## Spreading of a Cu-Cr drop on vitreous carbon

**Problem.** A liquid Cu-Cr drop of volume $V$ = 3 mm³ rests on flat vitreous carbon at constant temperature. In the model, dissolved Cr reacts with carbon at the triple line and nowhere else. The product is a layer of thickness $e$, and the liquid advances as far as this layer does. Find the time in which the base radius grows from $R_0$ = 2.0 mm to $R_1$ = 2.5 mm if diffusion of Cr limits the growth. Compare it with reaction control at the same initial speed.

| Quantity | Value | Status |
|---|---|---|
| Cr concentration in the drop, $C_0$ | 2000 mol/m³ | given |
| Cr concentration at the line, $C_e$ | 500 mol/m³ | assumed |
| Cr diffusivity in the liquid, $D$ | 5 × 10⁻⁹ m²/s | assumed |
| Layer thickness, $e$ | 0.5 µm | assumed |
| Moles of Cr per volume of layer, $n_v$ | 10⁵ mol/m³ | assumed |
| Distance from the line beyond which the liquid has concentration $C_0$, $L$ | 20 µm | assumed |

The contact angle $\theta$ is measured through the liquid, in radians. The drop is a shallow cap, and gravity is neglected.

**Solution, in office hours**

**Student:** The layer needs Cr, and Cr diffuses at a rate set by $D$. Why should the contact angle matter?

**Lecturer:** Because the Cr arrives through a wedge of angle $\theta$. At distance $r$ from the line, the wedge has cross-section $\theta r$ per unit length of line. Neither the free surface nor the finished layer absorbs Cr, so in steady state the same flow $q$ crosses every arc:

$$q=\theta r D\,\frac{dC}{dr}.$$

**Student:** Then $C$ is logarithmic in $r$, and it diverges at $r=0$.

**Lecturer:** So we end the wedge at $r=e$, the size of the growing layer edge; that is a further model assumption. With $C(e)=C_e$ and $C(L)=C_0$, integration gives

$$q=\frac{\theta D(C_0-C_e)}{\ln(L/e)}=2DF(C_0-C_e)\,\theta,\qquad F=\frac{1}{2\ln(L/e)}.$$

Here $F$ = 0.136. An advance $dR$ stores $e\,n_v\,dR$ moles of Cr per unit length of line, so

$$\frac{dR}{dt}=\frac{2DF(C_0-C_e)}{e\,n_v}\,\theta .$$

The units are (m²/s)(mol/m³)/(m·mol/m³) = m/s.

**Student:** You invented $L$. Doubling it could ruin the answer.

**Lecturer:** It enters through the logarithm. Doubling $L$ lengthens the spreading time by 19 %.

**Student:** But the line moves. Why may you use a steady profile?

**Lecturer:** Compare advection at the line speed $U$, which contributes $U\,dC/dr$, with the diffusion term $(D/r)\,dC/dr$. Their ratio is $Ur/D$, at most $UL/D$ in the wedge. We need $U$ to judge it, and for that we need $\theta$.

A shallow cap has height $h=h_0(1-r'^2/R^2)$, where $r'$ is the distance from the drop's axis. Its edge slope is $\theta=2h_0/R$ and its volume is $V=\pi R^2h_0/2$. Hence

$$\theta=\frac{4V}{\pi R^3}.$$

Initially $\theta$ = 0.477 rad, so $U_0$ = 19.4 µm/s and $U_0L/D$ = 0.078. This is below a tenth, and it falls as the line slows.

**Student:** Good, we have a speed. The distance is $R_1-R_0$, so I divide and get 25.8 s.

**Lecturer:** That assumes a constant speed. As the drop spreads at fixed volume, $\theta$ falls to 0.244 rad, and the supply of Cr falls with it. Insert $\theta(R)$ and separate the variables:

$$R^3\,dR=\frac{8DF(C_0-C_e)V}{\pi e\,n_v}\,dt .$$

With $C_0$ and $F$ constant, integration gives

$$R^4-R_0^4=\frac{32\,DF(C_0-C_e)V}{\pi e\,n_v}\,t .$$

The coefficient of $t$ is 0.621 mm⁴/s, and the left side is 23.1 mm⁴ at $R=R_1$. Therefore

$$t_1=\frac{\pi e\,n_v\,(R_1^4-R_0^4)}{32\,DF(C_0-C_e)V},$$

which is **37.1 s**.

**Student:** You held $C_0$ constant while the layer was eating Cr.

**Lecturer:** The new layer contains $\pi(R_1^2-R_0^2)\,e\,n_v$ = 0.353 µmol of Cr. The drop started with $(C_0-C_e)V$ = 4.50 µmol above the concentration $C_e$. The fraction used is 7.9 %, which is below a tenth.

**Student:** So was my 25.8 s simply wrong?

**Lecturer:** It answers the second question. Under reaction control, diffusion keeps the liquid at the line at $C_0$. Let the local reaction bind $w$ moles of Cr per unit length of line and unit time, with $w$ set by temperature and the concentration at the line. Then

$$\frac{dR}{dt}=\frac{w}{e\,n_v},$$

which contains no $\theta$ and is constant while $C_0$ is. With the same initial speed, the line reaches $R_1$ in **25.8 s**.

How does the base radius grow with time under each kind of control? The plot shows $R(t)$ for $V$ = 3 mm³ and the same initial speed of 19.4 µm/s, with $C_0$ held constant. The curves start out together, but the one for diffusion control bends over and reaches $R_1$ later by 11.4 s.

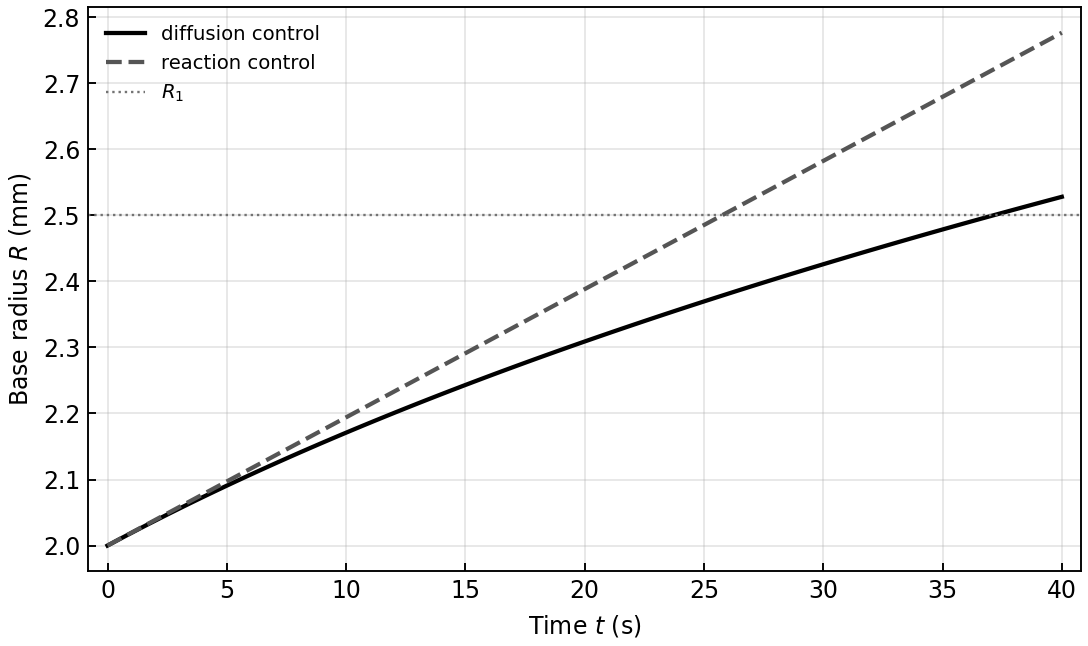

**Student:** If I saw one drop spread, how would I tell the two apart?

**Lecturer:** By the speed at $R_1$. Under diffusion control it is $(R_0/R_1)^3$ = 0.512 of its initial value; under reaction control it is unchanged. A second drop also decides: with half the volume and the same two radii, diffusion control doubles the time, while reaction control leaves it the same.